# Bottom-centre coverage of trenches and round vias

The floor of a deep feature sees less of the source than the flat field around it. For a cosine-distributed flux and unit sticking, the initial growth rate at the centre of the floor, divided by the growth rate on the field, is

$$
C_{\text{trench}}=\frac{1}{\sqrt{1+4\kappa^2}},\qquad
C_{\text{via}}=\frac{1}{1+4\kappa^2}.
$$

Here $\kappa$ is the aspect ratio: depth over width for a long trench, depth over diameter for a round via. Both formulas follow from finding which directions are open to the floor and weighting them by the flux they carry.

## Premises and conventions

1. **Geometry.** The field is the plane $z=0$. The feature has vertical walls and a flat floor at $z=-d$. Its width or diameter is $w$, so $\kappa=d/w$. The trench runs along $y$ and is first taken as infinitely long.
2. **Flux.** Atoms arrive from the whole hemisphere above the field, with the same angular distribution at every point of the plane $z=0$. Let $\theta$ be the angle between the surface normal and the direction from which an atom comes. The number of atoms crossing unit *horizontal* area per unit time and unit solid angle is
$$
j(\theta)=\frac{J}{\pi}\cos\theta .
$$
3. **Flight.** Inside the feature, atoms travel in straight lines and do not collide with each other or with a gas.
4. **Unit sticking.** Each atom stays where it first lands. There is no re-emission, resputtering or surface diffusion.
5. **Film density.** The film has the same number of atoms per volume on the floor and on the field.
6. **Initial state.** The rates are evaluated for the bare feature, before the film changes its shape.

The prefactor in premise 2 makes $J$ the total flux on the field:

$$
\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\frac{J}{\pi}\cos\theta\,\sin\theta\,d\theta
=\frac{J}{\pi}\cdot 2\pi\cdot\frac12=J .
$$

By premise 5, a growth rate is the arriving flux divided by one common atomic density. The density cancels in the ratio, so the coverage $C$ is a ratio of fluxes.

## Step 1: from the field to the floor

Take a small horizontal patch on the floor and one direction of arrival. Trace the paths of all atoms that hit the patch from this direction back to the plane $z=0$. Each path is shifted sideways by the same amount, so the crossing points fill a patch of the same area and orientation.

The floor patch therefore receives the same $j(\theta)$ as a field patch, provided that the direction is not blocked by a wall. The factor $\cos\theta$ enters once: $j$ already refers to horizontal area, and the floor is horizontal.

Blocked directions contribute nothing, because an atom that meets a wall stays there by premise 4. Hence

$$
C=\frac{1}{\pi}\int_{\text{open}}\cos\theta\,d\Omega ,
$$

where the integral covers the directions in which a straight line from the floor point leaves through the opening.

## Step 2: turn the integral into an area

Describe a direction by the horizontal components of its unit vector,

$$
u=\sin\theta\cos\varphi,\qquad v=\sin\theta\sin\varphi .
$$

The upper hemisphere maps one-to-one onto the unit disk $u^2+v^2<1$, apart from the angular coordinate's harmless ambiguity at $\theta=0$. The Jacobian is

$$
\frac{\partial(u,v)}{\partial(\theta,\varphi)}
=\cos\theta\cos\varphi\cdot\sin\theta\cos\varphi
+\sin\theta\sin\varphi\cdot\cos\theta\sin\varphi
=\sin\theta\cos\theta .
$$

Since $d\Omega=\sin\theta\,d\theta\,d\varphi$, this gives $du\,dv=\cos\theta\,d\Omega$. The coverage becomes

$$
C=\frac{\text{area of the open region in the }(u,v)\text{ disk}}{\pi}.
$$

The full disk has area $\pi$ and gives $C=1$, the field value.

## Step 3: long trench

Start a line at the floor centre $x=0$. It rises by $d$ while moving sideways by $d\,u/\cos\theta$ along $x$. Its sideways distance grows steadily with height, and the walls are vertical. It is therefore clear of the walls all the way up if it is clear at the opening:

$$
\frac{d\,|u|}{\cos\theta}\le\frac{w}{2}.
$$

Define $a=w/(2d)=1/(2\kappa)$ and use $\cos^2\theta=1-u^2-v^2$. Squaring the condition, whose two sides are non-negative, gives

$$
u^2\le a^2(1-u^2-v^2)
\quad\Longleftrightarrow\quad
\frac{1+a^2}{a^2}\,u^2+v^2\le 1 .
$$

This is an ellipse with semi-axes $a/\sqrt{1+a^2}$ and $1$. Its area is $\pi a/\sqrt{1+a^2}$, and division by $\pi$ yields

$$
C_{\text{trench}}=\frac{a}{\sqrt{1+a^2}}
=\frac{1}{\sqrt{1+1/a^2}}
=\frac{1}{\sqrt{1+4\kappa^2}} .
$$

## Step 4: round via

The opening now limits the sideways distance in every horizontal direction. A line from the floor centre escapes if

$$
\frac{d\sqrt{u^2+v^2}}{\cos\theta}\le\frac{w}{2}.
$$

With the same $a$, squaring gives

$$
u^2+v^2\le a^2(1-u^2-v^2)
\quad\Longleftrightarrow\quad
u^2+v^2\le\frac{a^2}{1+a^2}.
$$

The open region is a disk of area $\pi a^2/(1+a^2)$, so

$$
C_{\text{via}}=\frac{a^2}{1+a^2}=\frac{1}{1+4\kappa^2}.
$$

The trench compresses the unit disk along one axis. The via compresses it by the same factor along both. At equal aspect ratio this gives

$$
C_{\text{via}}=C_{\text{trench}}^{\,2}.
$$

## Step 5: the same result from the opening

A second route sums the contributions of area elements in the opening. It also shows what happens away from the centre and in a trench of finite length.

Let $(x,y)$ be the horizontal displacement from the floor point to an element $dx\,dy$ of the opening, and let $\rho^2=x^2+y^2+d^2$. Then $\cos\theta=d/\rho$ and $d\Omega=\cos\theta\,dx\,dy/\rho^2$. With $\xi=x/d$ and $\eta=y/d$,

$$
C=\frac1\pi\iint_{\text{opening}}
\frac{d\xi\,d\eta}{(1+\xi^2+\eta^2)^2}.
$$

For the via, polar coordinates with $r^2=\xi^2+\eta^2$ give

$$
C_{\text{via}}=\int_0^a\frac{2r\,dr}{(1+r^2)^2}
=1-\frac{1}{1+a^2}=\frac{a^2}{1+a^2}.
$$

For the infinite trench, integrate over $\eta$ first. Put $m^2=1+\xi^2$ and $\eta=m\tan\alpha$:

$$
\int_{-\infty}^{\infty}\frac{d\eta}{(m^2+\eta^2)^2}
=\frac{1}{m^3}\int_{-\pi/2}^{\pi/2}\cos^2\alpha\,d\alpha
=\frac{\pi}{2}\,\frac{1}{m^3}.
$$

A strip of the opening at $\xi$ therefore contributes $\tfrac12(1+\xi^2)^{-3/2}d\xi$. An antiderivative of this expression is $\tfrac12\,\xi/\sqrt{1+\xi^2}$. Between $-a$ and $a$ it gives $a/\sqrt{1+a^2}$, in agreement with Step 3.

## Away from the centre of a trench

Let the floor point lie at $x_0$, with $|x_0|<w/2$. The opening extends by $w/2+x_0$ to one side of it and by $w/2-x_0$ to the other. The strip integral gives

$$
C(x_0)=\frac12\left[g\!\left(\frac{w/2+x_0}{d}\right)
+g\!\left(\frac{w/2-x_0}{d}\right)\right],
\qquad g(s)=\frac{s}{\sqrt{1+s^2}} .
$$

For $s>0$,

$$
g''(s)=-\frac{3s}{(1+s^2)^{5/2}}<0 ,
$$

so $C(x_0)$ is concave. It is also even in $x_0$. The centre is therefore the fastest-growing point of the floor, and the rate falls towards both corners. As $x_0\to w/2$, the two arguments tend to $1/\kappa$ and $0$, which gives the corner limit

$$
C_{\text{corner}}=\frac{1}{2\sqrt{1+\kappa^2}} .
$$

A minimum initial rate on the whole floor must therefore be judged at the corners.

## How long is a long trench?

Now let the trench have length $L$ and vertical end walls, and take the point midway along its floor. Put $b=L/(2d)$. By symmetry, the opening contributes four equal quarters:

$$
C_L=\int_0^a\!d\xi\int_0^b\!d\eta\;
\frac{4}{\pi(1+\xi^2+\eta^2)^2}.
$$

To integrate, consider

$$
G(\xi,\eta)=\frac{\xi}{\sqrt{1+\xi^2}}\arctan\frac{\eta}{\sqrt{1+\xi^2}}
+\frac{\eta}{\sqrt{1+\eta^2}}\arctan\frac{\xi}{\sqrt{1+\eta^2}} .
$$

Differentiation with respect to $\eta$ and collection of terms gives

$$
\frac{\partial G}{\partial\eta}
=\frac{\xi}{(1+\eta^2)(1+\xi^2+\eta^2)}
+\frac{1}{(1+\eta^2)^{3/2}}\arctan\frac{\xi}{\sqrt{1+\eta^2}} .
$$

Differentiation with respect to $\xi$ then gives

$$
\frac{\partial^2G}{\partial\xi\,\partial\eta}
=\frac{1-\xi^2+\eta^2}{(1+\eta^2)(1+\xi^2+\eta^2)^2}
+\frac{1}{(1+\eta^2)(1+\xi^2+\eta^2)}
=\frac{2}{(1+\xi^2+\eta^2)^2}.
$$

Because $G$ vanishes when either argument is zero, the double integral equals $2G(a,b)/\pi$. Thus

$$
C_L=\frac{2a}{\pi\sqrt{1+a^2}}\arctan\frac{b}{\sqrt{1+a^2}}
+\frac{2b}{\pi\sqrt{1+b^2}}\arctan\frac{a}{\sqrt{1+b^2}}.
$$

As $b\to\infty$, the first arctangent tends to $\pi/2$ and the second to zero, which restores $C_{\text{trench}}$. At finite $L$ the coverage is smaller, because the end walls remove positive contributions from the integral.

## Limits and design use

As $\kappa\to0$, both centre coverages tend to 1. For $\kappa\to\infty$,

$$
C_{\text{trench}}\sim\frac{1}{2\kappa},\qquad
C_{\text{via}}\sim\frac{1}{4\kappa^2}.
$$

In this limit, doubling the aspect ratio halves the trench coverage and quarters the via coverage.

The plot below shows both centre coverages against the aspect ratio on logarithmic axes, together with their limiting forms for large $\kappa$. Towards small $\kappa$ the full results flatten and approach 1, while the limiting forms overshoot. Towards large $\kappa$ they merge with the straight lines, and the via coverage falls more steeply than the trench coverage.

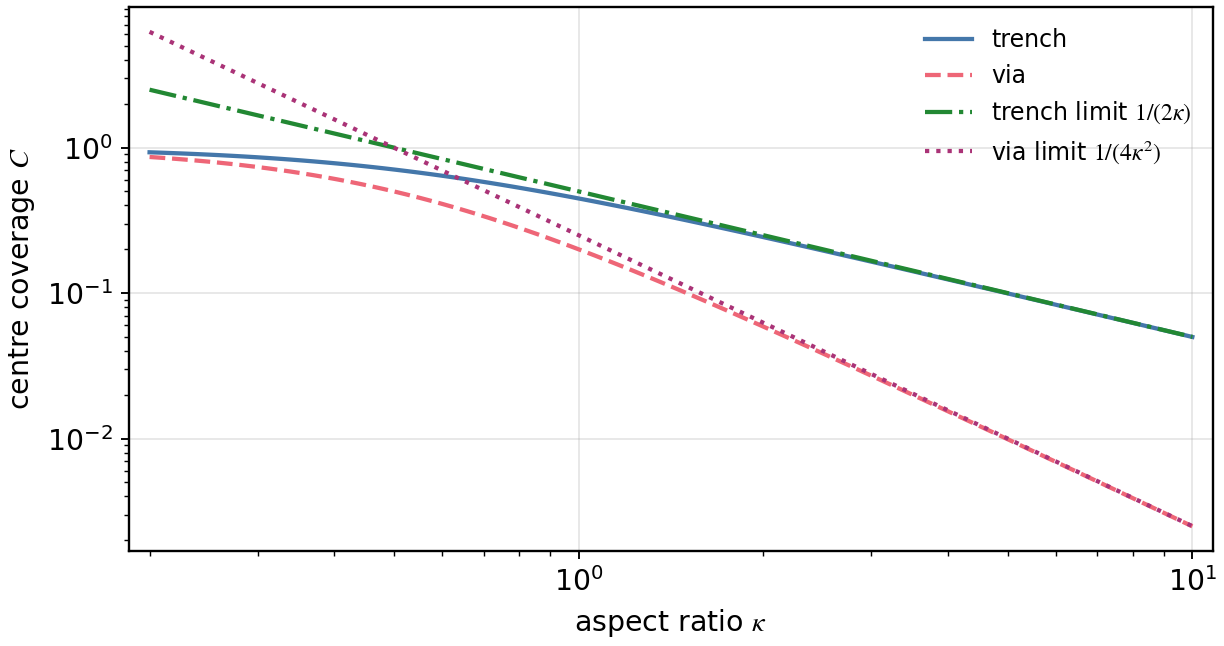

If a process needs an initial centre coverage of at least $C_0$, with $0<C_0\le1$, solving the two formulas for $\kappa$ gives

$$
\kappa_{\text{trench}}\le\frac12\sqrt{\frac{1}{C_0^2}-1},\qquad
\kappa_{\text{via}}\le\frac12\sqrt{\frac{1}{C_0}-1}.
$$

These conditions concern rates at the start of deposition. Converting them into a ratio of final thicknesses would require the evolving shape of the opening, which premise 6 leaves out.

## Numerical illustration: Ta barrier in a damascene trench

Consider a Ta barrier deposited under the six premises into a long damascene trench with $\kappa=d/w=$ 2. The growth rate on the field is assumed to be 0.1 nm/s. The centre formula gives $C_{\text{trench}}=$ 0.243.

The table lists the initial rates of this model. Its last row replaces the infinite trench by one with an assumed length of 10 widths.

| Position | Rate relative to field (%) | Initial rate (nm/s) |
|---|---:|---:|
| Field | 100 | 0.1 |
| Floor centre, infinite trench | 24.3 | 0.0243 |
| Floor corner, infinite trench | 22.4 | 0.0224 |
| Floor centre, finite trench | 23.7 | 0.0237 |

At the start, the field thus grows 4.12 times as fast as the floor centre of the infinite trench. A round via with the same aspect ratio would have a centre coverage of 5.88%, the square of the trench value when both are written as fractions.